\section*{Commensurate oscillators: a wrong conserved operator and its repair}

\paragraph{Conventions.}
Let $\omega_x=q\omega$ and $\omega_y=p\omega$, with coprime positive integers $p,q$. Let $[a_i,a_j^\dagger]=\delta_{ij}$ and $n_i=a_i^\dagger a_i$. Energies are counted from the lowest orbital:
\begin{equation}\label{eq:H}
H=\hbar\omega M,\qquad M=qn_x+pn_y .
\end{equation}
Model a superdeformed sodium cluster by independent electrons, two per orbital $|n_x,n_y,n_z\rangle$, in a prolate oscillator with $\omega_x=\omega_y=2\omega$ and $\omega_z=\omega$:
\begin{equation}\label{eq:H3}
H_3=\hbar\omega K,\qquad K=2n_\perp+n_z,\qquad n_\perp=n_x+n_y .
\end{equation}
Its pair $(x,z)$ obeys (\ref{eq:H}) with $q=2$, $p=1$. A closure is an electron number that just fills a level and all those below it.

\paragraph{The attempt (wrong).}
Give each ladder operator the integer of its own frequency as exponent, and take as conserved
\begin{equation}\label{eq:B}
B=(a_x^\dagger)^q a_y^{\,p}\qquad\text{(wrong)}.
\end{equation}
It shifts $(n_x,n_y)$ by $(q,-p)$, so states of equal $pn_x+qn_y$ are taken as one level. In the cluster $B=(a_x^\dagger)^2a_z$. Together with the conserved $a_x^\dagger a_y$ and the adjoints, it links all states of equal $L=n_\perp+2n_z$. Each $n_\perp$ carries $n_\perp+1$ orbitals, so shell $L$ holds
\begin{equation}\label{eq:gwrong}
g'_L=\sum_{n_z=0}^{\lfloor L/2\rfloor}(L-2n_z+1)=\left\lfloor\frac{(L+2)^2}{4}\right\rfloor
\end{equation}
orbitals. The wrong closures $N'_L=2\sum_{l=0}^{L}g'_l$ are 2, 6, 14, 26, 44.

\paragraph{The symptom.}
A conserved operator maps a level into itself. Yet $B$ sends $|0,0,1\rangle$, of energy $\hbar\omega$, to a multiple of $|2,0,0\rangle$, of energy $4\hbar\omega$. Also, the closure $N'_1$ fills $|1,0,0\rangle$ at $2\hbar\omega$ and leaves the lower $|0,0,1\rangle$ empty. The index $L$ labels the levels of the oblate oscillator $\omega_z=2\omega_x=2\omega_y$: the attempt has counted the wrong shape.

\paragraph{The faulty line.}
It is (\ref{eq:B}). From $[H,a_x^\dagger]=q\hbar\omega\,a_x^\dagger$ and $[H,a_y]=-p\hbar\omega\,a_y$, the product rule gives
\begin{equation}\label{eq:comm}
[H,(a_x^\dagger)^\alpha a_y^{\,\beta}]=\hbar\omega\,(q\alpha-p\beta)\,(a_x^\dagger)^\alpha a_y^{\,\beta}.
\end{equation}
Hence $[H,B]=\hbar\omega(q^2-p^2)B$. This vanishes for $p=q=1$, so an isotropic check misses the interchange of $p$ and $q$. In the cluster, $[H_3,B]=3\hbar\omega B$.

\paragraph{The mended derivation.}
Conservation requires $q\alpha=p\beta$. For coprime $p,q$ the smallest positive solution is $\alpha=p$, $\beta=q$:
\begin{equation}\label{eq:A}
A=(a_x^\dagger)^p a_y^{\,q},\qquad [H,A]=0 .
\end{equation}
It moves the energy $pq\hbar\omega$ from $y$ to $x$. It preserves the remainders in $n_x=pk_x+r_x$ and $n_y=qk_y+r_y$, where $0\le r_x<p$ and $0\le r_y<q$. These label $pq$ families, in which
\begin{equation}
M=pq\,k+m,\qquad k=k_x+k_y,\qquad m=qr_x+pr_y .
\end{equation}
For $|t|<1$ the degeneracies $d(M)$ have the generating function
\begin{equation}
\sum_M d(M)\,t^M=\frac{1}{(1-t^q)(1-t^p)}
=\sum_{r_x,r_y}\frac{t^m}{(1-t^{pq})^2}
=\sum_{r_x,r_y}\sum_{k\ge0}(k+1)\,t^{pqk+m}.
\end{equation}
By coprimality, $m$ modulo $p$ fixes $r_x$, and $m$ modulo $q$ fixes $r_y$. The $pq$ offsets $m$ are therefore distinct modulo $pq$, and each $M$ selects one family. Since $0\le m<2pq$,
\begin{equation}
d(M)=k+1=
\begin{cases}
\lfloor M/pq\rfloor+1, & m<pq,\\
\lfloor M/pq\rfloor, & m\ge pq,
\end{cases}
\end{equation}
where $d=0$ means that there is no level.

Within a family define boson operators by $b_i|k_i\rangle=\sqrt{k_i}\,|k_i-1\rangle$. Then $J_+=b_x^\dagger b_y$ makes the same shift as $A$. With $J_-=J_+^\dagger$ and $J_3=(k_x-k_y)/2$,
\begin{equation}
[J_3,J_\pm]=\pm J_\pm,\qquad [J_+,J_-]=2J_3 .
\end{equation}
Each level is one $su(2)$ multiplet with $j=k/2$.

In the cluster $A=a_x^\dagger a_z^2$. Put $n_z=2k_z+r$ with $r=0,1$. Then $K=2k+r$, now with $k=n_x+n_y+k_z$. Counting the ways to write $k$ as a sum of three non-negative integers gives the degeneracies and closures
\begin{equation}\label{eq:g}
g_K=\tfrac12(k+1)(k+2),\qquad k=\lfloor K/2\rfloor,\qquad N_K=2\sum_{l=0}^{K}g_l .
\end{equation}

\paragraph{The size of the error.}
An orbital of the false shell $l$ has the true energy $(2l-3n_z)\hbar\omega$. Filling the false shells up to $L$ therefore costs
\begin{equation}
E'_L=2\hbar\omega\sum_{l=0}^{L}\sum_{n_z=0}^{\lfloor l/2\rfloor}(l-2n_z+1)(2l-3n_z).
\end{equation}
In the true ground state of $N$ electrons, each electron contributes $\hbar\omega$ for every level below its own:
\begin{equation}
E_0(N)=\hbar\omega\sum_{K\ge0}\max(N-N_K,0).
\end{equation}
The excess of the wrong filling is $\Delta_L=E'_L-E_0(N'_L)$.

\begin{center}
\begin{tabular}{lccccc}
\hline
Index $K$ or $L$ & 0 & 1 & 2 & 3 & 4\\
\hline
$g_K$ (correct) & 1 & 1 & 3 & 3 & 6\\
$g'_L$ (wrong) & 1 & 2 & 4 & 6 & 9\\
$N_K$ (correct) & 2 & 4 & 10 & 16 & 28\\
$N'_L$ (wrong) & 2 & 6 & 14 & 26 & 44\\
$\Delta_L/\hbar\omega$ & 0 & 2 & 8 & 22 & 44\\
\hline
\end{tabular}
\end{center}

The fifth closure is too large by 57\,\%. The next true closures are $N_5=40$ and $N_6=60$, so each of $N'_1,\dots,N'_4$ leaves a level partly filled. There the gap between the highest filled and the lowest empty state is zero, whereas at a true closure it is $\hbar\omega$.

Compared with the ground-state energy $E_0(N)$, the energies $E'_L$ of the wrong fillings, plotted at $N'_L$ for $L=1,\dots,4$, are too high by an excess that grows from $2\,\hbar\omega$ to $44\,\hbar\omega$. The curve $E_0(N)$ has a kink at each true closure, where its slope rises by $\hbar\omega$ per electron, while these four wrong fillings lie above its straight stretches. The filling $L=0$ coincides with the true closure $N_0=2$ and is marked only as such.

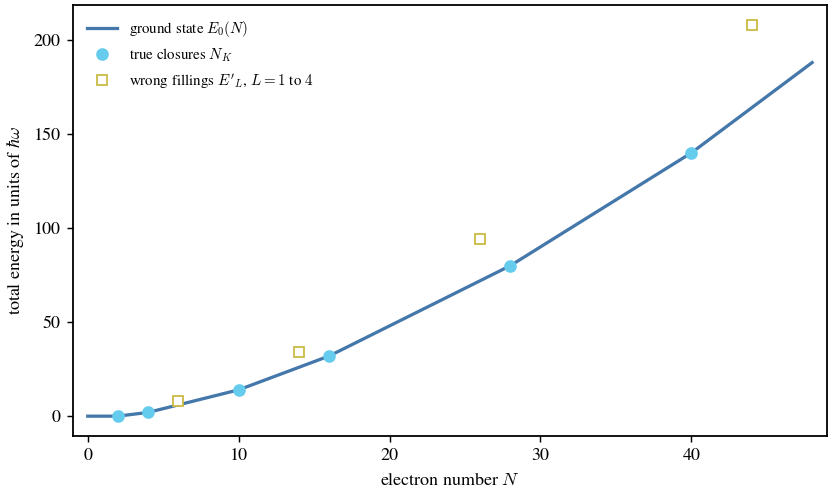

With an assumed $\hbar\omega=0.5$~eV, the model's false shell $L=2$ spreads over $3\hbar\omega=1.5$~eV. The supposed closed-shell state of 14 electrons lies 4.0~eV above the model's ground state.